# Arsenic vapour in a tube: depletion against an equilibrium back pressure

**Student:** As$_4$ vapour in H$_2$ enters a tube held at 600 K and condenses as grey arsenic. Why should a sufficiently long tube not collect all of it?

**Lecturer:** Because the solid sends vapour back. Condensation and evaporation balance at a partial pressure $p_{\rm eq}$, and the gas cannot be depleted below it by this wall. To prove that and get the profile, I use these premises:

1. The state is steady. The temperature $T$ and total pressure $P$ are uniform, the gas enters at $T$, and it is ideal.
2. The flow is plug flow. The gas at position $x$ has one As$_4$ partial pressure $p(x)$ outside a thin film at the wall, and axial transport is by flow alone.
3. The vapour is dilute: terms of order $p/P$ are dropped beside 1.
4. All arsenic in the gas is As$_4$, and H$_2$ does not react. Bulk grey arsenic covers the wall from $x=0$ onward.
5. The transfer coefficients introduced below do not depend on $x$ or $p$.
6. The inlet is supersaturated: $p_0=p(0)>p_{\rm eq}$.

The width $W$ is the total length of condensing wall around one cross-section. For a round tube of inner diameter $d$, it is $W=\pi d$. The volumetric flow $Q$ is measured at the $T$ and $P$ of the zone.

## Why the back pressure is a constant

**Student:** The gas changes along the tube. Why does $p_{\rm eq}$ not change with it?

**Lecturer:** The equilibrium is $4\,\mathrm{As(s)}\rightleftharpoons\mathrm{As_4(g)}$. Let $\mu_s$ be the chemical potential per atom in the solid, and let $\mu^\circ$ be that of an As$_4$ molecule at the reference pressure $p^\circ$. For an ideal gas, equilibrium requires

$$4\mu_s(T,P)=\mu^\circ(T)+k_BT\ln\frac{p_{\rm eq}}{p^\circ}.$$

Solving for the pressure gives

$$p_{\rm eq}=p^\circ\exp\!\left[\frac{4\mu_s(T,P)-\mu^\circ(T)}{k_BT}\right].$$

The right side contains $T$ and $P$, but not $p(x)$. Both are uniform, so $p_{\rm eq}$ is the same at every $x$.

## The wall flux

**Student:** Equilibrium gives a pressure, not a rate. What entitles you to a flux proportional to $p-p_{\rm eq}$?

**Lecturer:** Two steps in series: transport through the gas film, then exchange at the surface. Start at the surface, where the partial pressure is $p_s$ and the number density is $n_s=p_s/(k_BT)$. Let the arriving molecules, of mass $m$, have a Maxwell distribution of the velocity component $v$ towards the wall. Their flux is

$$\phi=n_s\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv
=n_s\sqrt{\frac{k_BT}{2\pi m}}.$$

A constant fraction $\alpha$ of these molecules condenses. The evaporation flux $E$ is set by the solid and its temperature, and I take it as independent of $p_s$.

**Student:** Then $E$ is another unknown.

**Lecturer:** Equilibrium fixes it. At $p_s=p_{\rm eq}$ the net flux vanishes, so

$$E=\alpha\,\frac{p_{\rm eq}}{k_BT}\sqrt{\frac{k_BT}{2\pi m}}.$$

Since $E$ does not depend on $p_s$, this value also holds away from equilibrium. The net flux into the solid, counted in As$_4$ molecules per area and time, is therefore

$$J=\alpha\phi-E=\frac{k_s}{k_BT}\,(p_s-p_{\rm eq}),\qquad
k_s=\alpha\sqrt{\frac{k_BT}{2\pi m}}.$$

For the gas film, take linear transfer with coefficient $k_g$:

$$J=\frac{k_g}{k_BT}\,(p-p_s).$$

In steady state the film stores no molecules, so the two fluxes are equal. Write each pressure difference in terms of $J$ and add:

$$p-p_{\rm eq}=(p-p_s)+(p_s-p_{\rm eq})
=Jk_BT\left(\frac1{k_g}+\frac1{k_s}\right).$$

Hence

$$J=\frac{h}{k_BT}\,(p-p_{\rm eq}),\qquad
\frac1h=\frac1{k_g}+\frac1{k_s}.$$

The coefficient $h$ has the dimension of a velocity. It is constant because $k_g$ and $k_s$ are constant.

## The balance along the tube

**Student:** Now the gas. Do you balance pressure?

**Lecturer:** Molecules. The flow carries $Qp/(k_BT)$ molecules of As$_4$ per unit time through a cross-section. Between $x$ and $x+dx$ the wall area is $W\,dx$, and the wall removes $JW\,dx$ molecules per unit time. With no accumulation,

$$\frac{Qp(x)}{k_BT}-\frac{Qp(x+dx)}{k_BT}=JW\,dx.$$

Divide by $dx$, let $dx\to0$, and insert $J$. With $Q$ and $T$ constant, the factor $k_BT$ cancels:

$$Q\frac{dp}{dx}=-hW\,(p-p_{\rm eq}).$$

Define the excess pressure $y=p-p_{\rm eq}$ and the depletion length

$$\ell=\frac{Q}{hW}.$$

Since $p_{\rm eq}$ is constant, $dy/dx=dp/dx$, and the balance becomes $dy/dx=-y/\ell$. Multiplication by $e^{x/\ell}$ gives

$$\frac{d}{dx}\left(y\,e^{x/\ell}\right)
=e^{x/\ell}\left(\frac{dy}{dx}+\frac{y}{\ell}\right)=0.$$

Thus $y\,e^{x/\ell}$ keeps its inlet value $p_0-p_{\rm eq}$, and

$$\boxed{\,p(x)-p_{\rm eq}=(p_0-p_{\rm eq})\,e^{-hWx/Q}\,}.$$

The excess pressure decays exponentially. The total partial pressure tends to $p_{\rm eq}$.

## The utilisation ceiling

**Student:** How does that become a limit on the arsenic I can collect?

**Lecturer:** Define the utilisation $U(L)$ of a zone of length $L$ as the fraction of entering As$_4$ that condenses. With constant $Q$, the entering and leaving molecular flows are proportional to $p_0$ and $p(L)$, so

$$U(L)=1-\frac{p(L)}{p_0}
=\left(1-\frac{p_{\rm eq}}{p_0}\right)\left(1-e^{-L/\ell}\right).$$

For finite $L$, the second bracket lies below 1. The first is positive because $p_0>p_{\rm eq}$. Therefore

$$U(L)<U_\infty,\qquad U_\infty=1-\frac{p_{\rm eq}}{p_0},$$

and $U(L)\to U_\infty$ as $L\to\infty$.

**Student:** Could the wall flux add up to a different amount?

**Lecturer:** Integrate it and see:

$$\int_0^L JW\,dx
=\frac{hW(p_0-p_{\rm eq})}{k_BT}\int_0^L e^{-x/\ell}\,dx
=\frac{Q(p_0-p_{\rm eq})}{k_BT}\left(1-e^{-L/\ell}\right).$$

Division by the inlet flow $Qp_0/(k_BT)$ gives the same $U(L)$.

**Student:** Suppose I make the surface and the film faster instead of the tube longer.

**Lecturer:** Then $h$ rises and $\ell$ falls. At fixed $L$, letting $h\to\infty$ also gives $p(L)\to p_{\rm eq}$ and $U\to U_\infty$. This is the local-equilibrium limit. The coefficient $h$ sets the distance over which equilibrium is approached, while $p_{\rm eq}/p_0$ sets the ceiling.

**Student:** And if the inlet is below saturation?

**Lecturer:** With solid still covering the wall, the same differential equation applies, but $p_0-p_{\rm eq}$ is negative. The wall evaporates, $p$ rises towards $p_{\rm eq}$, and $U$ is negative. Since $U_\infty$ is then negative too, multiplying it by a factor between 0 and 1 gives $U(L)>U_\infty$. The ceiling therefore needs premise 6.

**Student:** I could reduce the flow. Does that give more solid?

**Lecturer:** It gives a larger fraction but a smaller amount per unit time, if $h$ and $p_0$ stay fixed. The condensation rate is proportional to $Q(1-e^{-N})$, where $N=hWL/Q$. Its derivative is

$$\frac{d}{dQ}\left[Q\left(1-e^{-hWL/Q}\right)\right]
=1-(1+N)e^{-N}.$$

For $N>0$, $e^N>1+N$, so the derivative is positive. Lower $Q$ therefore lowers the condensation rate, even though it raises $U$.

## Two objections to the premises

**Student:** Removing As$_4$ removes gas. Your $Q$ cannot be strictly constant.

**Lecturer:** Keep the hydrogen flow $F_H$, in molecules per unit time, constant instead. At uniform $T$ and $P$, the ratio of molecular flows is the ratio of partial pressures, so the As$_4$ flow is

$$F=F_H\frac{p}{P-p}.$$

The utilisation becomes

$$U=1-\frac{F(L)}{F(0)}
=1-\frac{p(L)\,(P-p_0)}{p_0\,(P-p(L))}
=\frac{1-p(L)/p_0}{1-p(L)/P}.$$

The wall balance is now

$$F_H\frac{P}{(P-p)^2}\frac{dp}{dx}
=-\frac{hW}{k_BT}(p-p_{\rm eq}).$$

For $p_{\rm eq}<p\le p_0<P$, the factor $(P-p)^2$ is at least $(P-p_0)^2$. The excess $p-p_{\rm eq}$ thus decays at least as fast as an exponential with a positive decay constant. The long-tube pressure is still $p_{\rm eq}$, and the ceiling is

$$U_\infty^{\rm full}=\frac{1-p_{\rm eq}/p_0}{1-p_{\rm eq}/P}.$$

Dropping $p_{\rm eq}/P$ beside 1 returns the dilute result.

**Student:** Diffusion along the tube is missing as well.

**Lecturer:** Add it with a constant diffusion coefficient $D$. Let $A$ be the cross-sectional area and $u=Q/A$ the gas velocity. The axial flux per area is then $(up-D\,dp/dx)/(k_BT)$, and the dilute balance becomes

$$D\frac{d^2y}{dx^2}-u\frac{dy}{dx}-\frac{u}{\ell}\,y=0,$$

because $hW/A=u/\ell$. Insert $y\propto e^{-\kappa x}$, multiply by $\ell/u$, and set $\varepsilon=D/(u\ell)$:

$$\varepsilon(\kappa\ell)^2+\kappa\ell-1=0.$$

In an endless zone the excess must stay bounded, which selects the positive root

$$\kappa\ell=\frac{\sqrt{1+4\varepsilon}-1}{2\varepsilon}.$$

As $\varepsilon\to0$, this tends to 1 and plug flow is recovered. For $\varepsilon>0$, the quadratic gives $\kappa\ell=1-\varepsilon(\kappa\ell)^2<1$, so the decay is slower. Its end point is still $p_{\rm eq}$.

## Numbers for the 600 K zone

**Student:** Put the arsenic tube into the formulas.

**Lecturer:** The given conditions are:

| Quantity | Value |
|---|---:|
| Total pressure $P$ | 20000 Pa |
| Inlet As$_4$ pressure $p_0$ | 50 Pa |
| Inner diameter $d$ | 40 mm |
| Zone length $L$ | 300 mm |
| Mass $m$ of As$_4$ | 299.7 amu |
| Total inlet flow, converted to 273.15 K and 101325 Pa | 50 cm³/s |

The model parameters are assumed: $p_{\rm eq}=$ 10 Pa, $\alpha=$ 0.002, $k_g=$ 0.05 m/s and $D=$ 0.0005 m²/s. The results below belong to this model.

**Student:** May I use the tabulated flow directly as $Q$?

**Lecturer:** No, because $Q$ refers to the zone. The ideal-gas law at fixed molecular flow gives

$$Q=Q_{\rm std}\,\frac{T}{T_{\rm std}}\,\frac{P_{\rm std}}{P},$$

which is 556 cm³/s. The condensing width is $W=\pi d=$ 126 mm.

The surface coefficient is $k_s=$ 0.103 m/s. Combining it with $k_g$ gives $h=$ 0.0337 m/s, and hence

$$\ell=\frac{Q}{hW}$$

equals 132 mm. The exponent at the exit is $L/\ell=$ 2.28. The exit pressure is therefore

$$p(L)=p_{\rm eq}+(p_0-p_{\rm eq})e^{-L/\ell},$$

or 14.1 Pa. The utilisation is 71.8 %, and its ceiling is 80 %.

**Student:** What would I have found by setting the back pressure to zero?

**Lecturer:** With the same $h$, you would have found $1-e^{-L/\ell}=$ 89.8 %. That value exceeds the ceiling of the model.

The two curves separate as the zone gets longer: with the back pressure the utilisation levels off at $U_\infty$, while without it the curve crosses this ceiling and approaches complete condensation. Plotted is $U(L)$ against the zone length for $p_{\rm eq}=$ 10 Pa and for zero back pressure, with $p_0=$ 50 Pa, $Q=$ 556 cm³/s, $W=$ 126 mm and $h=$ 0.0337 m/s held fixed.

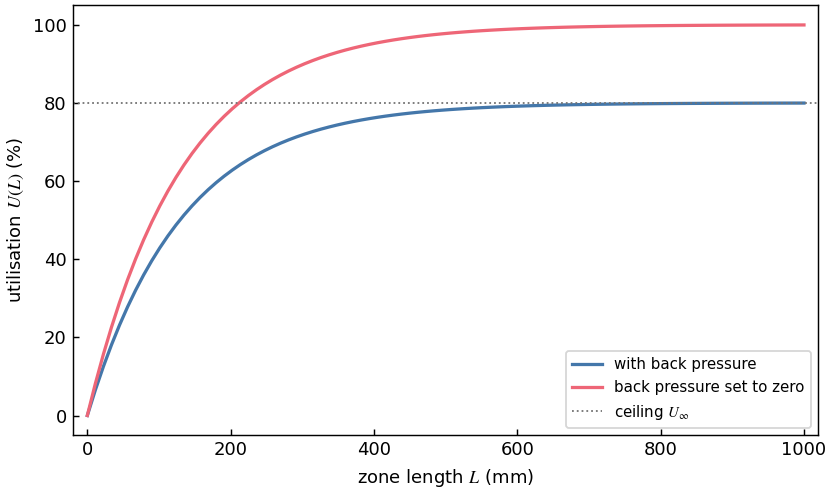

**Student:** How much solid is that?

**Lecturer:** The mass condensed in a time $t$ is

$$M=\frac{mQ\,(p_0-p(L))}{k_BT}\,t.$$

For $t=$ 3600 s, it is 4.32 g.

**Student:** I want a utilisation of 75 %. How long must the zone be?

**Lecturer:** Solve $U_\ast=U_\infty(1-e^{-L_\ast/\ell})$ for the length:

$$L_\ast=\ell\ln\frac{U_\infty}{U_\infty-U_\ast}.$$

This gives 365 mm.

**Student:** And 90 %?

**Lecturer:** No length reaches it at this $p_0$ and $p_{\rm eq}$, because it lies above $U_\infty$. Keeping $p_{\rm eq}$ fixed, the condition $U_\ast<1-p_{\rm eq}/p_0$ requires

$$p_0>\frac{p_{\rm eq}}{1-U_\ast},$$

so the inlet pressure must exceed 100 Pa.

**Student:** Do my two objections change these numbers?

**Lecturer:** With the hydrogen flow held constant, the ceiling is 80.04 % instead of 80.00 %. For the length, let $Q_0$ be the inlet flow computed above, so that $F_H=Q_0(P-p_0)/(k_BT)$. Separating the full wall balance gives

$$x=\frac{Q_0}{hW}\int_{p(L)}^{p_0}\frac{P(P-p_0)}{(P-p)^2(p-p_{\rm eq})}\,dp.$$

The same exit pressure is reached after 300.0 mm instead of 300.0 mm. For axial diffusion, $\varepsilon=$ 0.00858 and $\kappa\ell=$ 0.9916, so the decay length becomes 133 mm instead of 132 mm.

In the dilute plug-flow model, the tube thus condenses 71.8 % of the entering As$_4$. Extending it without limit raises this fraction towards 80 %; the remaining 20 % leaves as vapour at $p_{\rm eq}$.